Optimum areal dose for proximity-deactivated dopants

A dopant cycle in an atomic layer deposition (ALD) supercycle places dopants in a plane at areal density s. If their positions follow Poisson statistics, and a dopant is active when no other dopant lies within distance R, then the areal density of active dopants is

n(s) = s exp(−πR²s).

It is largest at the dose s* = 1/(πR²), where it equals n* = 1/(eπR²). This page derives both statements, shows what they imply for dose errors and for stacks of planes, and evaluates them for Al donors in ZnO.

1. Conventions and premises

The dose s is the mean number of incorporated dopants per unit area of one dopant plane. It is not the precursor exposure. The active density n is the mean number of active dopants per unit area of the same plane. The symbol e is the base of natural logarithms.

Premise 1, geometry. The dopants are points in a flat plane. To remove edges, take a square of side L and area A = L² with periodic boundaries, and let L > 2R. A disc of radius R then fits into the square without overlapping its own periodic images.

Premise 2, statistics. The number N of dopants in the square has a Poisson distribution with mean μ = sA:

P(N) = exp(−μ) μᴺ/N!.

For a given N, the positions are independent and uniformly distributed over the square.

Premise 3, activity. A dopant is active if no other dopant lies within distance R of it. Otherwise it is inactive. A close pair therefore loses both members. The radius R is an assumed parameter of the model and does not depend on s.

2. One dopant among N

Select one of the N dopants and draw a disc of radius R around it. A second dopant, placed uniformly, falls into this disc with probability

q = πR²/A.

It misses the disc with probability 1 − q. The other N − 1 dopants are placed independently, so all of them miss with probability

(1 − q)ᴺ⁻¹.

The periodic boundaries make this value the same for every position of the selected dopant. It is therefore the probability that the selected dopant is active, given N.

The expected number of active dopants, given N, is the sum of N such probabilities:

N(1 − q)ᴺ⁻¹.

This step uses the linearity of expectation, which does not require the activities of different dopants to be independent. They are in fact correlated, because two dopants within R of each other are both inactive.

3. Average over the Poisson number

The mean number of active dopants in the square is

A n = Σ P(N) N (1 − q)ᴺ⁻¹, with N running from 1 to ∞.

The Poisson distribution satisfies

N P(N) = exp(−μ) μᴺ/(N − 1)! = μ P(N − 1).

Insert this and write m = N − 1:

A n = μ Σ P(m)(1 − q)ᵐ, with m running from 0 to ∞.

The remaining sum is an exponential series:

Σ P(m)(1 − q)ᵐ = exp(−μ) Σ [μ(1 − q)]ᵐ/m! = exp(−μ) exp(μ − μq) = exp(−μq).

Since μ = sA and μq = sA · πR²/A = πR²s, division by A gives

n(s) = s exp(−πR²s).    (1)

The area A has cancelled, so no limit of large area was needed. The first factor counts dopants, and the second is the fraction of them that is active.

The same formula follows for a fixed number of dopants if the area is large. With N = sA exactly, section 2 gives

n = s(1 − πR²/A)^(sA − 1).

The logarithm of the second factor is (sA − 1) ln(1 − πR²/A). As A → ∞ at constant s, ln(1 − πR²/A) approaches −πR²/A to leading order, and the product tends to −πR²s. This is again equation (1).

4. Low-dose check by counting pairs

Expand equation (1) for small πR²s:

n = s − πR²s² + terms of order s³.

The quadratic term can be counted directly. Each dopant has on average πR²s others within R. Multiplying by s counts each close pair twice, so the density of close pairs is πR²s²/2. Each isolated pair removes two active dopants, which gives a loss of πR²s². Triples enter at order s³. The count agrees with the expansion and confirms the factor in the exponent.

5. The maximum

Define the dimensionless dose

u = πR²s.

It is the mean number of other dopants within R of a given dopant. Equation (1) becomes

n = u exp(−u)/(πR²).

Its derivative with respect to the dose is

dn/ds = (1 − u) exp(−u).    (2)

The exponential is positive. Hence n rises for u < 1 and falls for u > 1, and the stationary point u = 1 is the global maximum over s ≥ 0. Setting u = 1 gives

s* = 1/(πR²),
n* = s* exp(−1) = 1/(eπR²).    (3)

At the optimum a dopant has on average one other dopant within R. The active fraction is 1/e, and the inactive fraction is 1 − 1/e.

Equation (2) also has a direct reading. Add one dopant at a random position.

- Gain: the new dopant is active if its disc is empty, which has probability exp(−u).
- Loss: the disc contains on average πR²n = u exp(−u) dopants that were active before. All of them are switched off by the newcomer.

The net change is exp(−u) − u exp(−u), which is equation (2). At the optimum, gain and loss balance. Beyond it, each added dopant switches off more active dopants, on average, than it contributes.

6. Distances at the optimum

The probability that the nearest other dopant is farther away than r is the probability of an empty disc of radius r. On a large plane this is exp(−πsr²) for every r. The mean of a non-negative distance is the integral of this probability over r from 0 to ∞, so

mean nearest distance = ∫ exp(−πsr²) dr = 1/(2√s).

At s = s* this equals (√π/2)R. Since π < 4, it is smaller than R. A rule that sets the mean nearest distance equal to R would give s = 1/(4R²), which lies below s* by the factor π/4.

Any two active dopants are more than R apart, whatever the arrangement. By Thue's theorem on the densest packing of equal discs in a plane, points with mutual distances of at least R have a density of at most 2/(√3R²). The random optimum reaches the fraction

n*/[2/(√3R²)] = √3/(2πe) = 0.101

of this bound.

7. Dose errors

Let the actual dose be s = (1 + δ)s*, with δ > −1. From equations (1) and (3),

n/n* = (1 + δ) exp(−δ) = 1 − δ²/2 + δ³/3 + terms of order δ⁴.    (4)

The loss has no linear term, because the derivative vanishes at the maximum.

Whether too much or too little dopant costs more depends on how the error is measured. Consider first equal differences, +δ and −δ, with 0 < δ < 1. The logarithm of the ratio of the two active densities is

D(δ) = ln[(1 + δ)/(1 − δ)] − 2δ.

It starts at D(0) = 0, and its derivative is 2δ²/(1 − δ²), which is positive. Hence D > 0, and the overdose retains more active dopants than the underdose.

Now consider equal factors, fs* and s*/f, with f > 1. The logarithm of the corresponding ratio is

G(f) = 2 ln f − f + 1/f.

It starts at G(1) = 0, and its derivative is −(1 − 1/f)², which is negative for f > 1. Hence G < 0, and the overdose retains fewer active dopants than the underdose. For f = 2, the double dose gives n/n* = 0.736, and the half dose gives n/n* = 0.824.

Equation (1) assigns two doses to each active density between 0 and n*, one on the rising branch and one on the falling branch. Both give the same n, so the lower dose leaves fewer inactive dopants, s − n. To reach a chosen fraction g of the maximum, solve

u exp(1 − u) = g, with 0 < u < 1,    (5)

and set s = u s*.

8. Several dopant planes in one film

Let the film contain parallel dopant planes with spacing d, and apply the activity rule to distances in space. A ball of radius R around a dopant cuts the dopant's own plane in a disc of radius R. If d > R, the ball does not reach a neighbouring dopant plane. Equation (1) then holds in each plane separately, and the active density averaged over the period is

n_v = n(s)/d.

At fixed d this has its maximum at the same dose s*.

Suppose instead that the total dose S per film area is fixed and is divided equally among M planes, still with d > R. Each plane receives S/M, and the total active density per film area is

M (S/M) exp(−πR²S/M) = S exp(−πR²S/M).

The exponent rises towards zero as M grows. More planes with a smaller dose in each therefore activate more of the same total dose.

For comparison, distribute the dopants over the whole volume with Poisson statistics and volume density ρ. Sections 2 and 3 apply with the area replaced by a periodic volume and the disc by a ball of volume 4πR³/3. The active volume density is

ρ exp(−4πR³ρ/3),

and its maximum, found as in section 5, is 3/(4πeR³). The ratio of the two optima is

(planes)/(uniform) = [1/(eπR²d)]/[3/(4πeR³)] = 4R/(3d).    (6)

For R < d < 4R/3 the planes give the higher optimum. For d > 4R/3 uniform doping does.

9. The same rule on lattice sites

Premise 2 lets dopants sit anywhere in the plane. For substitution on a crystal plane, replace it by the following premise: the plane has σ equivalent sites per area, and each site holds a dopant independently with probability θ. The dose is s = σθ. Let z be the number of other sites within R of a given site.

A dopant is active if these z sites hold no dopant, so

n = σθ(1 − θ)ᶻ.    (7)

For z ≥ 1 the derivative with respect to θ is

σ(1 − θ)ᶻ⁻¹[1 − (z + 1)θ].

It changes from positive to negative at θ = 1/(z + 1). The optimum dose and the maximum are

s_L = σ/(z + 1),
n_L = σ zᶻ/(z + 1)ᶻ⁺¹.    (8)

Equation (1) is the limit of a fine lattice. Keep s and R constant and let σ → ∞. Then θ = s/σ tends to zero, z/σ tends to the disc area πR², and z ln(1 − s/σ) tends to −πR²s. Equation (7) becomes equation (1), and s_L becomes s*.

10. Illustration: Al donors in ZnO

Take an assumed deactivation radius R = 0.5 nm for Al donors in ZnO. The model further assumes that each active donor supplies one electron and that each inactive donor supplies none. The numbers below are results of this model.

Optimum of a single plane. The disc area is πR² = 0.785 nm². Equation (3) gives

s* = 1.27 nm⁻² = 1.27 × 10¹⁴ cm⁻²,
n* = 0.468 nm⁻² = 4.68 × 10¹³ cm⁻².

The mean distance to the nearest other donor at this dose is 0.443 nm, which is below R as section 6 requires.

Share of cation sites. Let the dopant plane be one basal cation plane of wurtzite ZnO, with the c axis along the growth direction. The lattice constants at room temperature are a = 3.25 Å and c = 5.207 Å (compiled values, arXiv:1206.3780). The cations of a basal plane form a triangular lattice of spacing a, with one site per area √3a²/2. The site density is

σ = 2/(√3a²) = 10.9 nm⁻².

The dose s* therefore corresponds to Al on 11.6 % of the sites of this plane.

Supercycle. Let the film design repeat the dopant plane every 5 lattice constants c. The spacing is d = 2.60 nm, which exceeds R, so section 8 applies. At the optimum dose the average electron density is

n*/d = 1.80 × 10²⁰ cm⁻³.

Wurtzite has two cation planes per length c, so the average Al share of all cations is 1.16 %. By equation (6), this design reaches 0.256 of the optimum for uniform doping with the same R.

A smaller dose. Suppose that the fraction g = 0.9 of the maximum is sufficient. Equation (5) gives u = 0.608, hence s = 0.775 nm⁻². The density of inactive donors falls from 0.805 nm⁻² at the optimum to 0.353 nm⁻².

Effect of the lattice. In a triangular lattice the nearest sites lie at distance a and the next ones at √3a = 0.563 nm. The radius R lies between these distances, so z = 6. Equation (8) gives

s_L = σ/7 = 1.56 nm⁻²,
n_L = 0.619 nm⁻².

Both exceed the Poisson values. The disc of radius R around a site contains 7 sites including the central one, whereas the continuous plane assigns πR²σ = 8.59 sites to the same area. With random substitution on a single basal plane as the premise, s_L is the optimum dose. With Poisson positions in a continuous plane as the premise, it is s* = 1.27 nm⁻², with the active density n* = 0.468 nm⁻².

How does the choice between these two premises change the active density at a given dose? The curves show equation (1) for R = 0.5 nm and equation (7) for σ = 10.9 nm⁻² and z = 6, with the two optimum doses marked. The lattice curve lies above the Poisson curve at every nonzero dose shown and reaches its maximum at a larger dose.

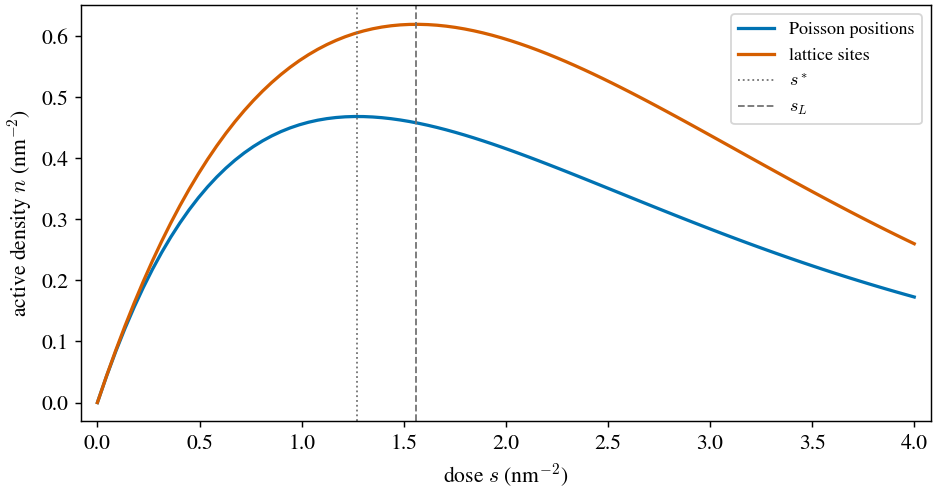

